\section*{Transition moment and oscillator strength under zero differential overlap}

Under zero differential overlap (ZDO) the moment of a $\pi\to\pi^*$ transition is the first moment of a set of weights placed on the atoms. For the singlet promotion of one electron from a closed shell, each weight is $\sqrt2$ times the product of two molecular-orbital coefficients.

\subsection*{Premises and conventions}

Formulas are in atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. The indices $\mu,\nu,\lambda$ label sites and $\sigma,\tau$ label spins. Among the molecular orbitals, $i$ is occupied, $a$ is empty, and $p,q,k$ are arbitrary.

\begin{enumerate}
\item[P1.] The nuclei are fixed. Each of $N$ sites carries one real, normalised orbital $\chi_\mu$, whose centroid is the site position $\mathbf R_\mu$. The electrons in these orbitals are the $\pi$ electrons. All other electrons form a closed-shell core, orthogonal to the $\chi_\mu$ and the same in every state considered.

\item[P2.] The product $\chi_\mu(\mathbf r)\chi_\nu(\mathbf r)$ with $\mu\ne\nu$ is set to zero in overlap, position and electron-repulsion integrals. In particular,
\begin{equation}\label{eq:zdo}
\langle\chi_\mu|\chi_\nu\rangle=\delta_{\mu\nu},\qquad
\langle\chi_\mu|\mathbf r|\chi_\nu\rangle=\delta_{\mu\nu}\mathbf R_\mu .
\end{equation}

\item[P3.] The molecular orbitals $\phi_p=\sum_\mu c_{\mu p}\chi_\mu$ are real and orthonormal; they need not be self-consistent. By \eqref{eq:zdo} the square matrix of coefficients is orthogonal:
\begin{equation}\label{eq:orth}
\sum_\mu c_{\mu p}c_{\mu q}=\delta_{pq},\qquad
\sum_p c_{\mu p}c_{\nu p}=\delta_{\mu\nu}.
\end{equation}
The ground state is represented by a closed-shell determinant $\Phi_0$, and excited states by single excitations from it.

\item[P4.] Light couples through the electric dipole in the length form. With $\hat{\mathbf r}$ the sum of the $\pi$-electron positions, the transition moment to a state $\Psi$ is $\mathbf M=\langle\Phi_0|\hat{\mathbf r}|\Psi\rangle$, and the transition dipole is $-\mathbf M$. For an excitation energy $\Delta E>0$ and a unit polarisation vector $\mathbf u$, the oscillator strength $f_{\mathbf u}$ and its orientational average $f$ are
\begin{equation}\label{eq:fdef}
f_{\mathbf u}=2\,\Delta E\,|\mathbf u\cdot\mathbf M|^2,\qquad
f=\tfrac23\,\Delta E\,|\mathbf M|^2 .
\end{equation}
The second form follows from the first because a squared direction cosine averages to $1/3$ over the sphere.
\end{enumerate}

\subsection*{Statement}

Under P1--P4 the following results hold.

(a) The singlet excitation $i\to a$ has the moment
\begin{equation}\label{eq:M}
\mathbf M_{ia}=\sum_\mu\rho_\mu\mathbf R_\mu,\qquad
\rho_\mu=\sqrt2\,c_{\mu i}c_{\mu a},
\end{equation}
and the oscillator strength
\begin{equation}\label{eq:f}
f_{ia}=\tfrac43\,\Delta E\,\Bigl|\sum_\mu c_{\mu i}c_{\mu a}\mathbf R_\mu\Bigr|^2 .
\end{equation}
The weights $\rho_\mu$ are called the transition density. The corresponding triplet has zero moment.

(b) The moment does not depend on the origin of coordinates. If all sites lie in one plane, the moment for polarisation perpendicular to that plane vanishes. Both properties extend to any linear combination of singly excited singlets.

(c) For ethylene, represented by two equivalent sites a distance $R$ apart with two electrons,
\begin{equation}\label{eq:eth}
|\mathbf M|=\frac{R}{\sqrt2},\qquad f=\frac{\Delta E\,R^2}{3}.
\end{equation}

(d) Consider a planar zigzag chain with an even number $N$ of sites, $N$ electrons, equal bond lengths $b$ and bond angles $\theta$. With $L=N+1$, its sites are at
\begin{equation}\label{eq:geom}
\mathbf R_\mu=\Bigl(\bigl(\mu-\tfrac L2\bigr)\,b\sin\tfrac\theta2,\;
(-1)^\mu\,\tfrac b2\cos\tfrac\theta2,\;0\Bigr),\qquad \mu=1,\dots,N.
\end{equation}
Take as orbitals the eigenvectors of the H\"uckel matrix, which has a resonance integral $\beta<0$ between neighbours and zeros elsewhere. Up to an overall sign, the singlet excitation from the highest occupied to the lowest empty orbital has
\begin{equation}\label{eq:chain}
\mathbf M=-\frac{b}{\sqrt2}\Bigl(\frac{\cot^2\eta}{L}\,\sin\tfrac\theta2,\;
\cos\tfrac\theta2,\;0\Bigr),\qquad \eta=\frac{\pi}{2(N+1)}.
\end{equation}

\subsection*{Proof}

\paragraph{The position operator.}
Let $d^\dagger_{\mu\sigma}$ create an electron of spin $\sigma$ in $\chi_\mu$. Since the $\chi_\mu$ are orthonormal, these operators obey the fermion anticommutation rules. A one-electron operator is the sum of its orbital matrix elements times $d^\dagger_{\mu\sigma}d_{\nu\sigma}$, so \eqref{eq:zdo} gives
\begin{equation}\label{eq:rsite}
\hat{\mathbf r}=\sum_\mu\mathbf R_\mu\hat n_\mu,\qquad
\hat n_\mu=\sum_\sigma\hat n_{\mu\sigma},\qquad
\hat n_{\mu\sigma}=d^\dagger_{\mu\sigma}d_{\mu\sigma}.
\end{equation}
By \eqref{eq:orth}, the site operators are expressed through those of the molecular orbitals as $d_{\mu\sigma}=\sum_p c_{\mu p}d_{p\sigma}$. Substitution yields
\begin{equation}\label{eq:rmo}
\hat{\mathbf r}=\sum_{pq}\mathbf r_{pq}\sum_\tau d^\dagger_{p\tau}d_{q\tau},\qquad
\mathbf r_{pq}=\sum_\mu c_{\mu p}c_{\mu q}\mathbf R_\mu .
\end{equation}

\paragraph{The excited states.}
Promoting an electron from $i$ to $a$ without changing its spin gives two determinants, $D_\sigma=d^\dagger_{a\sigma}d_{i\sigma}\Phi_0$. They are normalised, and orthogonal to each other and to $\Phi_0$, because their occupations differ. Form the normalised combinations
\begin{equation}\label{eq:states}
\Psi^{\mathrm S}_{ia}=\frac{D_\uparrow+D_\downarrow}{\sqrt2},\qquad
\Psi^{\mathrm T}_{ia}=\frac{D_\uparrow-D_\downarrow}{\sqrt2}.
\end{equation}
The operator $\sum_\sigma d^\dagger_{a\sigma}d_{i\sigma}$ commutes with the total spin, and $\Phi_0$ is a singlet, so $\Psi^{\mathrm S}_{ia}$ is a singlet. The determinant $d^\dagger_{a\uparrow}d_{i\downarrow}\Phi_0$ has two unpaired electrons of spin up and is a triplet. The spin-lowering operator $\sum_p d^\dagger_{p\downarrow}d_{p\uparrow}$ turns it into $D_\downarrow-D_\uparrow$, so $\Psi^{\mathrm T}_{ia}$ belongs to the same triplet.

The nuclei and the core add a constant vector to the dipole operator. Its transition element is that vector times the overlap of the two states, which is zero. This justifies the restriction to $\pi$ electrons in P4.

\paragraph{Part (a).}
A term $d^\dagger_{p\tau}d_{q\tau}$ of \eqref{eq:rmo} turns $D_\sigma$ into a state orthogonal to $\Phi_0$ unless it removes the electron from $a\sigma$ and refills $i\sigma$. For that term, since $a$ is empty and $i$ is occupied in $\Phi_0$,
\begin{equation}
d^\dagger_{i\sigma}d_{a\sigma}d^\dagger_{a\sigma}d_{i\sigma}\Phi_0
=d^\dagger_{i\sigma}\bigl(1-d^\dagger_{a\sigma}d_{a\sigma}\bigr)d_{i\sigma}\Phi_0=\Phi_0 .
\end{equation}
Hence $\langle\Phi_0|\hat{\mathbf r}|D_\sigma\rangle=\mathbf r_{ia}$ for either spin, and \eqref{eq:states} gives
\begin{equation}
\langle\Phi_0|\hat{\mathbf r}|\Psi^{\mathrm S}_{ia}\rangle
=\frac{\mathbf r_{ia}+\mathbf r_{ia}}{\sqrt2}=\sqrt2\,\mathbf r_{ia},\qquad
\langle\Phi_0|\hat{\mathbf r}|\Psi^{\mathrm T}_{ia}\rangle=0 .
\end{equation}
The first result is \eqref{eq:M}, and inserting it in \eqref{eq:fdef} gives \eqref{eq:f}. The other two triplet components have zero moment because $\hat{\mathbf r}$ conserves the spin projection. Reversing the sign of either orbital reverses $\mathbf M_{ia}$ and leaves $f_{ia}$ unchanged.

\paragraph{Part (b).}
Since $i\ne a$, the first relation in \eqref{eq:orth} gives
\begin{equation}\label{eq:neutral}
\sum_\mu\rho_\mu=\sqrt2\sum_\mu c_{\mu i}c_{\mu a}=0 .
\end{equation}
Moving the origin to $\mathbf s$ replaces $\mathbf R_\mu$ by $\mathbf R_\mu-\mathbf s$. The moment changes by $-\mathbf s\sum_\mu\rho_\mu$, which is zero.

If the sites lie in a plane with unit normal $\mathbf u_\perp$, the projection $\mathbf u_\perp\cdot\mathbf R_\mu$ has the same value $z_0$ at every site. Then
\begin{equation}
\mathbf u_\perp\cdot\mathbf M_{ia}=z_0\sum_\mu\rho_\mu=0,
\end{equation}
and $f_{\mathbf u_\perp}=0$ by \eqref{eq:fdef}.

For a normalised combination $\Psi=\sum_{ia}t_{ia}\Psi^{\mathrm S}_{ia}$, linearity gives $\mathbf M=\sum_\mu\rho_\mu\mathbf R_\mu$ with $\rho_\mu=\sqrt2\sum_{ia}t_{ia}c_{\mu i}c_{\mu a}$. Each term of this density obeys \eqref{eq:neutral}, so both arguments carry over.

\paragraph{Part (c).}
For two equivalent sites the symmetry-adapted orbitals are $\phi_i=(\chi_1+\chi_2)/\sqrt2$ and $\phi_a=(\chi_1-\chi_2)/\sqrt2$. Thus $\rho_1=-\rho_2=1/\sqrt2$, and
\begin{equation}
\mathbf M=\frac{\mathbf R_1-\mathbf R_2}{\sqrt2},\qquad
f=\frac23\,\Delta E\,\frac{R^2}{2}=\frac{\Delta E\,R^2}{3}.
\end{equation}
This proves \eqref{eq:eth} and shows that the transition is polarised along the bond.

\paragraph{Part (d).}
The coefficients
\begin{equation}\label{eq:huckel}
c_{\mu k}=\sqrt{\frac2L}\,\sin\frac{\mu k\pi}{L},\qquad k=1,\dots,N,
\end{equation}
vanish at $\mu=0$ and $\mu=L$ and satisfy $c_{\mu-1,k}+c_{\mu+1,k}=2\cos(k\pi/L)\,c_{\mu k}$. They are therefore eigenvectors of the H\"uckel matrix, with eigenvalues $2\beta\cos(k\pi/L)$. These are distinct, so the vectors are orthogonal, and $\sum_\mu\sin^2(\mu k\pi/L)=L/2$ fixes the normalisation. For $\beta<0$ the eigenvalues rise with $k$, so $i=N/2$ and $a=N/2+1$. The subtraction formula for the sine gives two symmetries,
\begin{equation}\label{eq:pair}
c_{\mu,L-k}=(-1)^{\mu+1}c_{\mu k},\qquad
c_{L-\mu,k}=(-1)^{k+1}c_{\mu k}.
\end{equation}

Because $a=L-i$, the first symmetry gives $\rho_\mu=\sqrt2\,(-1)^{\mu+1}c_{\mu i}^2$. Hence $\sum_\mu(-1)^\mu\rho_\mu=-\sqrt2$. Multiplication by $(b/2)\cos(\theta/2)$ yields the $y$ component of \eqref{eq:chain}.

For the $x$ component, write the product of sines as a difference of cosines and use $a-i=1$ and $a+i=L$:
\begin{equation}\label{eq:rho}
\rho_\mu=\frac{\sqrt2}{L}\Bigl[\cos\frac{\mu\pi}{L}-(-1)^\mu\Bigr].
\end{equation}
By \eqref{eq:neutral}, the factor $\mu-L/2$ in \eqref{eq:geom} may be replaced by $\mu$. Grouping consecutive terms in pairs gives $\sum_\mu\mu(-1)^\mu=N/2$. The remaining sum is a derivative of the imaginary part of a geometric series,
\begin{equation}
\sum_{\mu=1}^{N}\sin\mu\varphi
=\frac{\cos(\varphi/2)-\cos\bigl[(L-\tfrac12)\varphi\bigr]}{2\sin(\varphi/2)} .
\end{equation}
At $\varphi=\pi/L=2\eta$ the numerator equals $2\cos\eta$ and has derivative $N\sin\eta$. The denominator equals $2\sin\eta$ and has derivative $\cos\eta$. The quotient rule and \eqref{eq:rho} then give
\begin{equation}
\sum_{\mu=1}^{N}\mu\cos\frac{\mu\pi}{L}=\frac N2-\frac{\cot^2\eta}{2},\qquad
\sum_{\mu=1}^{N}\mu\rho_\mu=-\frac{\cot^2\eta}{L\sqrt2}.
\end{equation}
Multiplication by $b\sin(\theta/2)$ yields the $x$ component, and the $z$ component vanishes by part (b). For $N=2$ one has $\cot^2\eta=L=3$, and \eqref{eq:chain} reduces to $|\mathbf M|=b/\sqrt2$, in agreement with part (c).

\subsection*{Excitation energy of the chain}

To fix $\Delta E$, take as a further premise the Pariser--Parr--Pople Hamiltonian
\begin{equation}\label{eq:ppp}
\begin{split}
\hat H={}&\beta\sum_{\mu=1}^{N-1}\sum_\sigma
\bigl(d^\dagger_{\mu\sigma}d_{\mu+1,\sigma}+d^\dagger_{\mu+1,\sigma}d_{\mu\sigma}\bigr)
+U\sum_\mu\hat n_{\mu\uparrow}\hat n_{\mu\downarrow}\\
&+\sum_{\mu<\nu}\gamma_{\mu\nu}(\hat n_\mu-1)(\hat n_\nu-1).
\end{split}
\end{equation}
Here $\gamma_{\mu\nu}$ is the repulsion integral between the densities $\chi_\mu^2$ and $\chi_\nu^2$, and $\gamma_{\mu\mu}=U$. Define $\Delta E$ as the difference of the expectation values of $\hat H$ in $\Psi^{\mathrm S}_{ia}$ and $\Phi_0$, both built from the orbitals \eqref{eq:huckel}. Then, for the excitation of part (d),
\begin{equation}\label{eq:dE}
\Delta E=4|\beta|\sin\eta+W-J+2X,
\end{equation}
where
\begin{equation}\label{eq:WJK}
\begin{gathered}
W=\sum_{\mu-\nu\ \mathrm{odd}}P_{\mu\nu}\gamma_{\mu\nu}c_{\mu i}c_{\nu i},\qquad
P_{\mu\nu}=2\sum_{k=1}^{N/2}c_{\mu k}c_{\nu k},\\
J=\sum_{\mu\nu}c_{\mu i}^2\gamma_{\mu\nu}c_{\nu a}^2,\qquad
X=\tfrac12\sum_{\mu\nu}\rho_\mu\gamma_{\mu\nu}\rho_\nu .
\end{gathered}
\end{equation}
The double sums run over ordered pairs of sites.

\paragraph{Proof.}
Expanding the last term of \eqref{eq:ppp} shows that the one-electron matrix has $h_{\mu\mu}=-\sum_{\lambda\ne\mu}\gamma_{\mu\lambda}$, together with $h_{\mu\nu}=\beta$ between neighbours. Under P2 the Fock matrix of $\Phi_0$ is
\begin{equation}
F_{\mu\nu}=h_{\mu\nu}+\delta_{\mu\nu}\sum_\lambda P_{\lambda\lambda}\gamma_{\mu\lambda}
-\tfrac12P_{\mu\nu}\gamma_{\mu\nu},
\end{equation}
and $J$ and $X$ are the Coulomb and exchange integrals of $\phi_i$ and $\phi_a$. The Slater--Condon rules, valid for determinants of orthonormal orbitals, give
\begin{equation}
\begin{gathered}
\langle D_\sigma|\hat H|D_\sigma\rangle-\langle\Phi_0|\hat H|\Phi_0\rangle
=F_{aa}-F_{ii}-J+X,\\
\langle D_\uparrow|\hat H|D_\downarrow\rangle=X,
\end{gathered}
\end{equation}
with $F_{pp}=\sum_{\mu\nu}c_{\mu p}F_{\mu\nu}c_{\nu p}$. By \eqref{eq:states}, $\Delta E=F_{aa}-F_{ii}-J+2X$.

According to \eqref{eq:pair}, the difference $c_{\mu a}c_{\nu a}-c_{\mu i}c_{\nu i}$ is zero for even $\mu-\nu$ and equals $-2c_{\mu i}c_{\nu i}$ for odd $\mu-\nu$. The diagonal of $F_{\mu\nu}$ therefore drops out of $F_{aa}-F_{ii}$, and the term $-\tfrac12P_{\mu\nu}\gamma_{\mu\nu}$ contributes $W$. The resonance term contributes the difference of the H\"uckel eigenvalues,
\begin{equation}
2\beta\bigl[\cos(\tfrac\pi2+\eta)-\cos(\tfrac\pi2-\eta)\bigr]=4|\beta|\sin\eta .
\end{equation}
This proves \eqref{eq:dE}. For $N=2$ the sums are $W=\gamma_{12}$, $J=(U+\gamma_{12})/2$ and $X=(U-\gamma_{12})/2$, so the energy to be used in \eqref{eq:eth} is $\Delta E=2|\beta|+(U-\gamma_{12})/2$.

\subsection*{Illustration: the ${}^1B_u$ band of a model hexatriene}

Represent all-\emph{trans} hexatriene by the chain \eqref{eq:geom} with $N=6$ and identical $p$ orbitals perpendicular to the plane. The assumed parameters are $b=1.4$~\AA, $\theta=120^\circ$, $\beta=-2.4$~eV and $U=11$~eV. For the repulsion integrals assume the Ohno form, which in atomic units reads
\begin{equation}
\gamma_{\mu\nu}=\frac{U}{\sqrt{1+U^2|\mathbf R_\mu-\mathbf R_\nu|^2}} .
\end{equation}
The band is represented by the single singlet configuration $3\to4$. All numbers below belong to this model.

The chain has the point group $C_{2h}$. The twofold rotation about $z$ sends $\chi_\mu$ to $\chi_{7-\mu}$, and reflection in the plane reverses the sign of each $\chi_\mu$. By the second relation in \eqref{eq:pair}, $\phi_3$ is even under the rotation and has species $a_u$, while $\phi_4$ is odd and has species $b_g$. The closed shell is ${}^1A_g$, so the excited singlet has the species $a_u\otimes b_g=B_u$.

Equations \eqref{eq:geom}, \eqref{eq:huckel} and \eqref{eq:M} give the following values. At site $7-\mu$ the coordinates and the transition density are the negatives of those at site $\mu$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\mu$ & $x_\mu$ (\AA) & $y_\mu$ (\AA) & $c_{\mu3}$ & $c_{\mu4}$ & $\rho_\mu$\\
\hline
1 & $-3.031$ & $-0.350$ & $0.521$ & $0.521$ & $0.384$\\
2 & $-1.819$ & $0.350$ & $0.232$ & $-0.232$ & $-0.076$\\
3 & $-0.606$ & $-0.350$ & $-0.418$ & $-0.418$ & $0.247$\\
\hline
\end{tabular}
\end{center}

The sum over the six sites and the closed form \eqref{eq:chain} both give
\begin{equation}
\mathbf M=\bigl(-2.351,\;-0.495,\;0\bigr)\ \text{\AA}.
\end{equation}
Its length is 2.403~\AA, or 4.540 bohr, which corresponds to a transition dipole of 11.5 debye. The squared moment is 5.89 times the ethylene value $b^2/2$ for the same bond length. The polarisation lies in the molecular plane, at $11.9^\circ$ to the chain axis $x$.

The closed form \eqref{eq:chain} also gives the moment of shorter and longer chains, and the figure shows its length and the magnitudes of its two components against $N$ for $b=1.4$~\AA\ and $\theta=120^\circ$; only even $N$ describe chains of the model. The transverse component stays at 0.495~\AA, while the axial component grows almost linearly with $N$. The polarisation therefore turns from the bond direction at $N=2$ towards the chain axis as the chain lengthens.

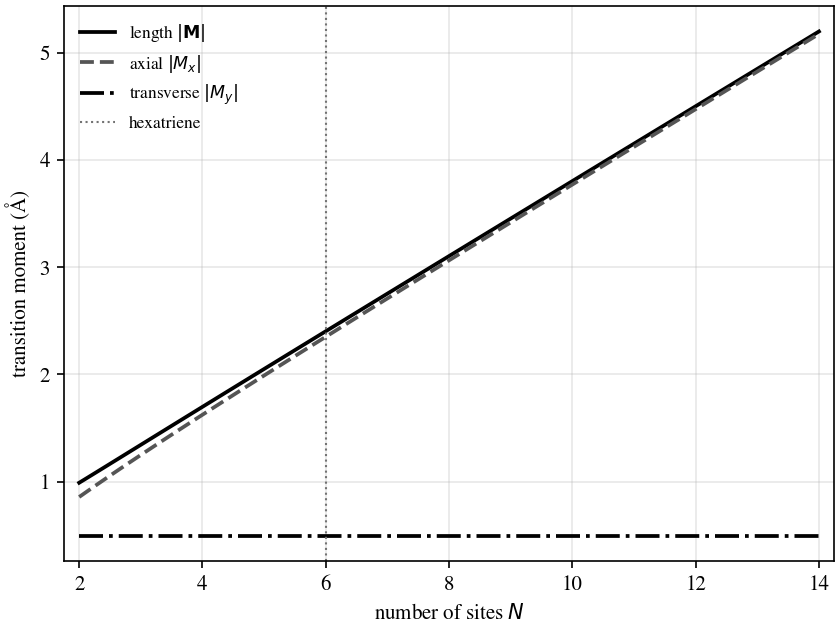

The terms of \eqref{eq:dE} are $4|\beta|\sin\eta=2.136$~eV, $W=5.397$~eV, $J=5.949$~eV and $X=1.476$~eV. They give $\Delta E=4.54$~eV, or 0.1667 hartree. By \eqref{eq:fdef}, the oscillator strength of the model's ${}^1B_u$ band is
\begin{equation}
f=\tfrac23\times 0.1667\times(4.540)^2=2.29.
\end{equation}
Of this, the $x$ component of the moment supplies 2.19, the $y$ component supplies 0.10, and the out-of-plane component supplies zero.